# Appendix: Mie exponents from thermal pressure and static-lattice data

## The problem

A model face-centred cubic wiring metal is described by the static energy of its lattice and by its pressure rise on heating at fixed volume. The data below were made for this exercise and are rounded as data are. The task is to find the four parameters of a Mie pair potential and to carry the errors of the data through to them and to the static pressure scale.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Static equilibrium volume per atom, $V_0$ (Å³) | 11.80 | 0.01 |
| Static cohesive energy per atom, $E$ (eV) | 3.50 | 0.05 |
| Static bulk modulus at $V_0$, $K_0$ (GPa) | 143 | 2 |
| Pressure rise at $V_0$, $\Pi_0$ (GPa) | 3.80 | 0.04 |
| Pressure rise at $V_1$, $\Pi_1$ (GPa) | 4.24 | 0.04 |

Both pressure rises belong to heating from $T_1=$ 500 K to $T_2=$ 1000 K. The compressed volume is $V_1=\rho V_0$ with $\rho=$ 0.85. The errors are taken as independent, and the ratio $\rho$ and the temperatures as free of error. The rise $\Pi_1$ is held back from the inversion and serves as a check.

## Premises and conventions

Each atom interacts with its $z=12$ nearest neighbours through

$$\phi(r)=\frac{\varepsilon}{m-n}\left[n\left(\frac{r_0}{r}\right)^m-m\left(\frac{r_0}{r}\right)^n\right],\qquad m>n>1 .$$

The minimum is $\phi(r_0)=-\varepsilon$. The static energy per atom is $e=(z/2)\phi(r)$, where the factor one half prevents double counting of pairs. Hence $E=6\varepsilon$. The volume per atom is $V=\beta r^3$ with $\beta=1/\sqrt2$.

In this appendix $P=-de/dV$ is the static pressure, $K=-V\,dP/dV$ is the static bulk modulus and $K'=dK/dP$. A subscript 0 marks the static equilibrium volume, where $P=0$.

For the thermal motion, each atom is a classical harmonic oscillator in the cage of its neighbours, which are held fixed. The Grüneisen parameter is $\gamma=-d\ln\omega/d\ln V$.

## The free-volume gamma

Let an atom be displaced by $\mathbf u$, and let $\mathbf n_i$ be the unit vector to neighbour $i$. To second order the bond energy changes by a linear term and by

$$\tfrac12\phi''(\mathbf n_i\cdot\mathbf u)^2+\tfrac12\frac{\phi'}{r}\left[u^2-(\mathbf n_i\cdot\mathbf u)^2\right].$$

The linear terms cancel between opposite neighbours. Cubic symmetry gives $\sum_i(\mathbf n_i\cdot\mathbf u)^2=zu^2/3$. The cage is therefore isotropic, with force constant

$$M\omega^2=\frac z3\left(\phi''+\frac{2\phi'}{r}\right),$$

where $M$ is the atomic mass.

The static equation of state supplies both derivatives. From $P=-de/dV$ it follows that $\phi'=-(6\beta/z)r^2P$. Since $dP/dr=-(3/r)K$, a second differentiation gives $\phi''=(18\beta/z)r(K-\tfrac23P)$. Thus

$$M\omega^2=6\beta r\left(K-\tfrac43P\right).$$

The factor $r$ varies as $V^{1/3}$. With $dK/d\ln V=-KK'$ and $dP/d\ln V=-K$, the logarithmic derivative is

$$\gamma=-\frac16+\frac{K'/2-2/3}{1-\tfrac43P/K}
=\frac{K'/2-5/6+\tfrac29P/K}{1-\tfrac43P/K} .$$

This is the Vashchenko–Zubarev free-volume gamma. At zero static pressure it becomes $\gamma_0=K_0'/2-5/6$.

## The Mie crystal

With $x=r/r_0=(V/V_0)^{1/3}$, the static equation of state is

$$P=\frac{3K_0}{m-n}\left[x^{-(m+3)}-x^{-(n+3)}\right],\qquad K_0V_0=\frac{mn}{9}E .$$

Differentiation gives

$$K=\frac{K_0}{m-n}\left[(m+3)x^{-(m+3)}-(n+3)x^{-(n+3)}\right],\qquad K_0'=\frac{m+n+6}{3}.$$

The cage force constant is proportional to $x^{-2}[(m-1)x^{-m}-(n-1)x^{-n}]$. This is positive for $x\le1$ because $m>n>1$. Its logarithmic derivative is

$$\gamma=\frac16\,\frac{(m-1)(m+2)x^{-m}-(n-1)(n+2)x^{-n}}{(m-1)x^{-m}-(n-1)x^{-n}} .$$

At $x=1$ this gives

$$\gamma_0=\frac{m+n+1}{6},\qquad \left.\frac{d\gamma}{d\ln V}\right|_{V_0}=\frac{(m-1)(n-1)}{18}.$$

The first value agrees with $K_0'/2-5/6$. Both $\gamma_0$ and $K_0'$ depend on the exponents through their sum, so a measurement of one together with the other cannot separate $m$ from $n$. The product $mn$ comes from $K_0V_0/E$.

## Inversion

Apart from terms independent of volume, the vibrational free energy per atom is $3k_BT\ln\omega$. Its volume derivative gives the thermal pressure, so that

$$P_{\rm tot}(V,T)=P(V)+\frac{3k_BT\gamma(V)}{V}.$$

The static part cancels in a pressure rise at constant volume:

$$\gamma_0=\frac{\Pi_0V_0}{3k_B(T_2-T_1)} .$$

The data give $\gamma_0=$ 2.17. The sum $s$ and product $p$ of the exponents follow:

$$s=m+n=6\gamma_0-1,\qquad p=mn=\frac{9K_0V_0}{E}.$$

Their values are $s=$ 12.0 and $p=$ 27.1. The exponents are the roots of $t^2-st+p=0$. With $d=m-n=\sqrt{s^2-4p}=$ 5.95,

$$m=\frac{s+d}{2},\qquad n=\frac{s-d}{2}.$$

This yields $m=$ 8.97 and $n=$ 3.02. The remaining parameters are $\varepsilon=E/6=$ 0.583 eV and $r_0=(\sqrt2\,V_0)^{1/3}=$ 2.56 Å. The inferred pressure derivative of the bulk modulus is $K_0'=2\gamma_0+5/3=$ 6.00.

## Errors of the exponents

Differentiating the quadratic at each root gives

$$\delta m=\frac{m\,\delta s-\delta p}{d},\qquad \delta n=\frac{\delta p-n\,\delta s}{d}.$$

The data enter through

$$\delta s=(s+1)\left(\frac{\delta\Pi_0}{\Pi_0}+\frac{\delta V_0}{V_0}\right),\qquad
\delta p=p\left(\frac{\delta K_0}{K_0}+\frac{\delta V_0}{V_0}-\frac{\delta E}{E}\right).$$

The volume appears in both expressions, so its two effects must be added before squaring. For $m$ they combine to $m(s+1)-mn=m(m+1)$. For $n$ they combine to $mn-n(s+1)=-n(n+1)$.

The next table lists the logarithmic sensitivities and the first-order shifts when each datum is raised by its standard uncertainty.

| Datum | $\partial m/\partial\ln(\text{datum})$ | $\partial n/\partial\ln(\text{datum})$ | Shift of $m$ | Shift of $n$ |
|---|---|---|---|---|
| $\Pi_0$ | $m(s+1)/d$ | $-n(s+1)/d$ | 0.206 | −0.0693 |
| $V_0$ | $m(m+1)/d$ | $-n(n+1)/d$ | 0.0127 | −0.00173 |
| $K_0$ | $-mn/d$ | $mn/d$ | −0.0636 | 0.0636 |
| $E$ | $mn/d$ | $-mn/d$ | 0.0650 | −0.0650 |

The root sum of squares of each column of shifts gives

$$m=\text{8.97}\pm\text{0.23},\qquad n=\text{3.02}\pm\text{0.11}.$$

In every row the two shifts have opposite signs. The errors of $m$ and $n$ are therefore negatively correlated, with correlation coefficient -0.88. In the sum $m+n$ the contributions of $K_0$ and $E$ cancel, which leaves an uncertainty of 0.14, smaller than that of $m$ alone. The common denominator $d$ shows that the sensitivities grow without bound as the two exponents approach each other at finite values.

The linear rule can be checked by a full inversion. Raising $\Pi_0$ by its standard uncertainty, with the other data fixed, shifts $m$ by 0.204; the first-order value is 0.206.

The remaining errors follow from $\delta\varepsilon/\varepsilon=\delta E/E$ and $\delta r_0/r_0=\delta V_0/(3V_0)$. They are 0.00833 eV for $\varepsilon$ and 7.22 × 10⁻⁴ Å for $r_0$.

## Check at the compressed volume

The inferred exponents predict $\gamma(V_1)=$ 2.05. The corresponding pressure rise is

$$\Pi_1^{\rm pred}=\frac{3k_B(T_2-T_1)\gamma(V_1)}{\rho V_0},$$

or 4.24 GPa. It differs from the reading held back by less than the standard uncertainty of that reading.

This check also tests the volume dependence of $\gamma$. A constant $\gamma=\gamma_0$ would give $\Pi_0/\rho=$ 4.47 GPa. The standard uncertainty of the difference between this value and $\Pi_1$ is 0.0618 GPa, from the errors of $\Pi_0$ and $\Pi_1$. The difference is more than three times as large, so the data disfavour a constant $\gamma$ at that level.

The two predictions coincide at $V_0$ and separate on compression, and the reading held back at $V_1$ falls on the curve of the Mie crystal, below that for constant $\gamma$. Plotted is the pressure rise on heating from 500 K to 1000 K against the volume ratio, with the exponents fixed at their inferred values $m=$ 8.97 and $n=$ 3.02. Both curves pass through $\Pi_0$ by construction, so only $\Pi_1$ distinguishes them.

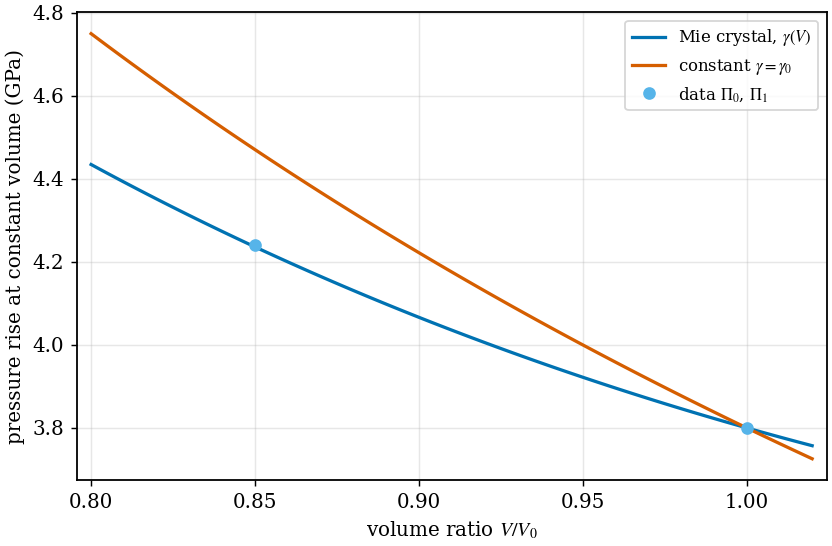

## Errors of the static pressure scale

Let $L=-\tfrac13\ln\rho$ and $y=Ld/2$. The static pressure at $V_1$ can be written in terms of $s$ and $d$:

$$P_1=\frac{6K_0}{d}\,e^{(3+s/2)L}\sinh y .$$

The relation $d^2=s^2-4p$ gives $\delta d=(s\,\delta s-2\,\delta p)/d$. At fixed $\rho$,

$$\frac{\delta P_1}{P_1}=\frac{\delta K_0}{K_0}+\left(\frac L2+\kappa s\right)\delta s-2\kappa\,\delta p,
\qquad \kappa=\frac{y\coth y-1}{d^2}.$$

Inserting $\delta s$ and $\delta p$ and writing $A=(L/2+\kappa s)(s+1)$ and $B=2\kappa p$ gives

$$\frac{\delta P_1}{P_1}=A\frac{\delta\Pi_0}{\Pi_0}+(A-B)\frac{\delta V_0}{V_0}+(1-B)\frac{\delta K_0}{K_0}+B\frac{\delta E}{E}.$$

For the present data $A=$ 0.390 and $B=$ 0.0132. Adding the four independent terms in quadrature gives $P_1=$ 38.0 GPa with a standard uncertainty of 0.5 GPa. The term from $K_0$ is the largest of the four. The relative uncertainty of $P_1$ is 1.4 %, against 2.5 % for $m$, so the static pressure at this compression is better determined than the repulsive exponent.

At $T_2$ the thermal term adds 8.47 GPa at the same volume. The total pressure of the model crystal there is 46.5 GPa.